The nuclear anapole constant and spin-dependent parity violation

Units are SI. The elementary charge is e > 0, the fine-structure constant is α = μ₀e²c/(4πħ), the Bohr radius is a₀ = ħ/(αm_e c), and E_h = α²m_e c². The Fermi constant G_F has the dimension of energy times volume. The position vector is x, with length r and direction r̂. Angular momenta are in units of ħ, and σ denotes the Pauli matrices. At each pause, settle on an answer before reading on.

Problem 1. A current that acts by contact

A stationary current density j, with ∇·j = 0, is confined near the origin. Expand its vector potential to second order in the size of the source, and find the part of that order which is governed by a single vector.

Solution. In 𝒜(x) = (μ₀/4π)∫ j(x′)/|x − x′| d³x′ the second-order term is

𝒜_i = (μ₀/8π) T_ikl ∂_k∂_l (1/r), with T_ikl = ∫ j_i x_k x_l d³x,

where repeated indices are summed. The integral of ∇·(j x_i x_k x_l) vanishes, so T_ikl + T_kli + T_lik = 0. The part of T that rotates as a vector has the form b_i δ_kl + d_k δ_il + d_l δ_ik, and the remainder is traceless. The cyclic condition gives d = −b/2. Contracting k with l then gives ∫ r² j d³x = 3b + 2d = 2b.

Pause and predict: does this part produce a magnetic field outside the source?

It does not. The terms in d form a gradient, which a gauge transformation removes. The term in b contains ∇²(1/r) = −4πδ³(x). What remains is

𝒜 = (μ₀/4π) a δ³(x), with a = −π∫ r² j d³x. (1)

The vector a is the anapole moment. For an odd current, j(−x) = −j(x), the integral vanishes. An anapole moment therefore requires a part of j that is even in x.

Problem 2. A valence nucleon in a parity-mixed state

A nucleon of mass m_p moves around a fixed, spinless core that carries no current. Its Hamiltonian is H₀ = p²/(2m_p) + U(r), with U independent of spin. Its state ψ₀ has orbital quantum number l and total angular momentum I = l ± 1/2, which is the nuclear spin. Add the parity-violating interaction

W = (G_F/√2) g (σ·p n + n σ·p)/(2m_p c),

which defines the dimensionless strength g. Take the core's nucleon density n to have the constant value n₀ wherever the nucleon moves. Find the state and its spin density to first order in W.

Solution. With constant density,

W = ħξ σ·p/m_p, where ξ = G_F g n₀/(√2 ħc)

is an inverse length. W is odd under parity, so the energy E has no first-order shift.

Pause and predict: which operator has a commutator with H₀ proportional to σ·p?

It is σ·x. Since U commutes with it, [H₀, σ·x] = −iħσ·p/m_p, and W = iξ[H₀, σ·x]. The first-order equation (H₀ − E)δψ = −Wψ₀ is then solved by δψ = −iξσ·x ψ₀, so that

ψ = (1 − iξσ·x)ψ₀. (2)

To first order this rotates the spin about the radial direction through the angle 2ξr. The Pauli algebra gives i[σ·x, σ] = 2 x×σ, and the spin density becomes

ψ†σψ = ψ₀†σψ₀ + 2ξ ψ₀†(x×σ)ψ₀. (3)

Problem 3. The anapole moment of the nucleon

The nucleon has charge q and magnetic moment μμ_N σ, where μ_N = eħ/(2m_p). Express a through the nuclear spin operator Î and the mean square radius ⟨r²⟩ of the orbit.

Solution. The current has a convective part, from the moving charge, and a spin part, from the magnetic moment.

Pause and predict: which of them carries the anapole moment?

Because W contains p, the velocity operator is (p + ħξσ)/m_p. By (2), (p + ħξσ)ψ = (1 − iξσ·x)pψ₀ to first order. The convective current q Re[ψ†(p + ħξσ)ψ]/m_p thus equals q Re[ψ₀†pψ₀]/m_p. Since ψ₀ has definite parity, this current is odd in x and contributes nothing.

The spin part is j = ∇×M, with M = μμ_N ψ†σψ. Integration by parts turns (1) into a = 2π∫ x×M d³x. The first term of (3) is even in x and drops out. The second gives

a = 4πξμμ_N ⟨x×(x×σ)⟩ = 4πξμμ_N ⟨r²⟩⟨V⟩, with V = r̂(r̂·σ) − σ.

By the projection theorem, a vector operator V acts within a multiplet of spin I as ⟨V·Î⟩Î/[I(I+1)]. Here Î = L + σ/2, with L the orbital angular momentum. Since r̂·L = 0,

(r̂·σ)(r̂·Î) = 1/2 and σ·Î = σ·L + 3/2.

The eigenvalue of σ·L is l for I = l + 1/2 and −(l + 1) for I = l − 1/2. Both cases read σ·L = −K − 1, with

K = (I + 1/2)(−1)^(I + 1/2 − l). (4)

Hence V·Î = 1/2 − (1/2 − K) = K, and

a = 4πξμμ_N ⟨r²⟩ K Î/[I(I+1)]. (5)

Problem 4. The anapole constant

An electron, of charge −e, couples to a vector potential through ec α_D·𝒜. The Dirac matrices α_D have σ in their two off-diagonal blocks. Spread the delta function in (1) into a spherical profile ρ(r) with ∫ρ d³x = 1, and define κ_a by

H_a = (G_F/√2) κ_a K (α_D·Î) ρ(r)/[I(I+1)]. (6)

Model a nucleus of mass number A as a uniform sphere of radius r_N = r₀A^(1/3) and density n₀ = 3/(4πr₀³). Give the valence nucleon the mean square radius of that sphere. Find κ_a.

Solution. Insert (5) into H_a = (μ₀/4π) ec (α_D·a)ρ. With μ₀e²c = 4παħ and the value of ξ, comparison with (6) gives

κ_a = 2π g μ α n₀⟨r²⟩ ħ/(m_p c).

Pause and predict: with what power of A does κ_a grow?

The density does not depend on A, so the growth comes from ⟨r²⟩ = (3/5)r_N² = (3/5)r₀²A^(2/3). Then n₀⟨r²⟩ = (3/5)(3/4)A^(2/3)/(πr₀), and

κ_a = (9/10) g μ α A^(2/3) ħ/(m_p c r₀). (7)

For an assumed radius parameter r₀ = 1.2 × 10⁻¹⁵ m this is κ_a = 0.00115 g μ A^(2/3). In this model the dependence of H_a on l and I lies in the factor KÎ/[I(I+1)], and κ_a is free of both.

Problem 5. The electron near the nucleus

One active electron moves in a spherical field, with levels E = −E_h/(2ν²), where ν rises by one from level to level. Near the nucleus take the potential energy to be U_e = −Zαħc/r, with Zα < 1, and drop the binding energy there. Assume that this Coulomb region extends to distances where the motion is nonrelativistic and semiclassical. Find the normalised s₁/₂ and p₁/₂ functions at small r.

Solution. Write the upper and lower components of the Dirac spinor as PΩ_k/r and iQΩ_(−k)/r, with k = −1 for s₁/₂ and k = +1 for p₁/₂. For a constant two-component spinor χ, the angular functions are Ω_(−1) = χ/√(4π) and Ω_(+1) = −σ·r̂ χ/√(4π). At zero binding energy the radial Dirac equations are

dP/dr + kP/r = (2m_e c² − U_e)Q/(ħc),
dQ/dr − kQ/r = U_e P/(ħc).

Put y = √(8Zr/a₀), and let a prime denote d/dy:

(y/2)P′ + kP = [Zα + y²/(4Zα)]Q,
(y/2)Q′ − kQ = −ZαP.

Eliminating P gives Bessel's equation y²Q″ + yQ′ + (y² − 4γ²)Q = 0, with γ = √(1 − Z²α²). With J the Bessel function of the first kind of order 2γ, the regular solution is

Q = kC Zα J(y), P = kC[kJ(y) − (y/2)J′(y)]. (8)

We choose C > 0, which makes P positive near the origin.

At large y, P oscillates with squared amplitude C²y/(2π). A normalised semiclassical wave has squared amplitude 4/(vτ), where v is the local speed and τ the radial period. Here v = 4Zαc/y, and the level spacing E_h/ν³ gives τ = 2πħν³/E_h. Equating the two amplitudes yields C² = 1/(Za₀ν³).

Pause and predict: does the spinor stay finite as r → 0?

For y ≪ Zα, J is (y/2)^(2γ)/Γ(2γ+1) to leading order. With w = (2Zr/a₀)^γ/Γ(2γ+1), equation (8) becomes

P_s = C_s(1 + γ)w, Q_s = −C_s Zα w,
P_p = C_p(1 − γ)w, Q_p = C_p Zα w. (9)

The spinor varies as r^(γ−1) and diverges, because γ < 1. The profile ρ must therefore have a finite size.

Problem 6. The s₁/₂–p₁/₂ matrix element

As a model of the contact region, take ρ to be a thin shell at the nuclear radius, ρ = δ(r − r_N)/(4πr_N²), and use the point-charge functions (9) on it. Find the element of H_a between hyperfine states of total angular momentum F.

Solution. The matrices α_D connect upper with lower components, so

⟨s|ρα_D|p⟩ = i∫ρ [P_s Q_p ⟨Ω_(−1)|σ|Ω_(−1)⟩ − Q_s P_p ⟨Ω_(+1)|σ|Ω_(+1)⟩] dr.

Pause and predict: do the two radial products enter with equal weight?

They do not. As a matrix between the spinors χ, the first angular factor is σ. The second is the angular average of (σ·r̂)σ(σ·r̂) = 2r̂(r̂·σ) − σ, which is −σ/3. The radial combination is therefore

P_s Q_p + Q_s P_p/3 = C_s C_p Zα w² [(1 + γ) − (1 − γ)/3] = 2C_s C_p Zα w² (2γ + 1)/3.

On the shell w²/r_N² = (Z/a₀)²R, where

R = 4(2Zr_N/a₀)^(2γ−2)/[Γ(2γ+1)]². (10)

Inserting C_s and C_p gives

⟨s|ρα_D|p⟩ = iσD, with D = Z²α R [(2γ + 1)/3]/[2πa₀³(ν_s ν_p)^(3/2)]. (11)

As Zα → 0, γ tends to 1, and both R and (2γ + 1)/3 tend to 1. Their product R(2γ + 1)/3 is the relativistic factor of the element.

In (11), σ/2 is the angular momentum of the electron within its doublet, so the total angular momentum is Î + σ/2. Squaring this sum gives σ·Î = F(F+1) − I(I+1) − 3/4. H_a is a rotational scalar and conserves F and its projection. Thus

⟨s F|H_a|p F⟩ = iB[F(F+1) − I(I+1) − 3/4],
B = (G_F/√2) κ_a K D/[I(I+1)]. (12)

The square bracket in the first line equals I for F = I + 1/2 and −(I + 1) for F = I − 1/2.

Problem 7. Bismuth-209

Model Bi-209, with Z = 83 and A = 209, as a spinless core plus one proton in an assumed orbit with l = 5 and I = 9/2. Keep r₀ from Problem 4. Assume g = 4, μ = 2.8 and the rounded coupling G_F/(ħc)³ = 1.17 × 10⁻²³ eV⁻². For the active electron assume ν_s = 2 and ν_p = 1.5, and leave out the angular momentum of the other electrons. Find κ_a, the two hyperfine elements and the admixture of this s₁/₂ level in the p₁/₂ state. The results belong to this model and its assumed parameters.

Solution. The orbit has I = l − 1/2, so (4) gives K = +5, and K/[I(I+1)] = 0.202. With A^(2/3) = 35.2, equation (7) gives

κ_a = 0.454.

The nuclear radius is r_N = 7.12 × 10⁻¹⁵ m, and γ = 0.796. Equation (10) gives R = 9.37. With (2γ + 1)/3 = 0.864, the relativistic factor is

R(2γ + 1)/3 = 8.09.

Equations (11) and (12) then give B/h = 119 Hz, where h = 2πħ. The shell lies at y = 0.299; keeping the full functions (8) there, in place of the leading powers (9), would multiply B by 0.976.

The step from (9) to (11) gave the relativistic factor R(2γ + 1)/3, which is plotted against Z with the shell held at r_N = 7.12 × 10⁻¹⁵ m, together with R alone and the factor obtained from the full functions (8). It rises from 1 at small Z to 8.09 at bismuth; the growth comes from R, and (2γ + 1)/3 offsets only a small part of it. The curve for the full functions lies just below that for the leading powers, so (9) is a good approximation on the shell over the whole range.

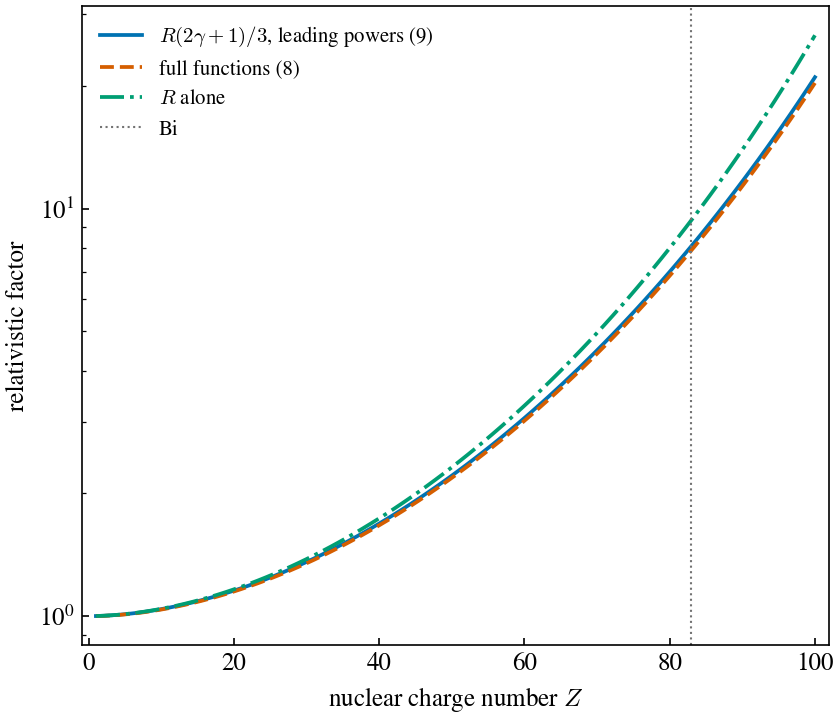

Pause and predict: do the levels F = 5 and F = 4 receive admixtures of the same sign?

They do not, since σ·Î is 9/2 in the first and −11/2 in the second. In first-order perturbation theory the s₁/₂ level with ν_s = 2 adds the term iη_F|s F⟩ to the state |p F⟩, with

η_F = B[F(F+1) − I(I+1) − 3/4]/(E_p − E_s).

With hyperfine splittings left out of the denominator, E_p − E_s = −2.65 eV. The results are

F = 5: ⟨s F|H_a|p F⟩/(ih) = 534 Hz, η₅ = −8.34 × 10⁻¹³,
F = 4: ⟨s F|H_a|p F⟩/(ih) = −652 Hz, η₄ = 1.02 × 10⁻¹².

Weighted with the multiplicities 2F + 1, the two elements sum to zero. A parity-violating interaction that is a scalar in the electron variables and does not contain Î has the same element for both values of F, so it cancels in their difference. The anapole term survives in that difference:

[⟨s 5|H_a|p 5⟩ − ⟨s 4|H_a|p 4⟩]/(ih) = (2I + 1)B/h = 1190 Hz.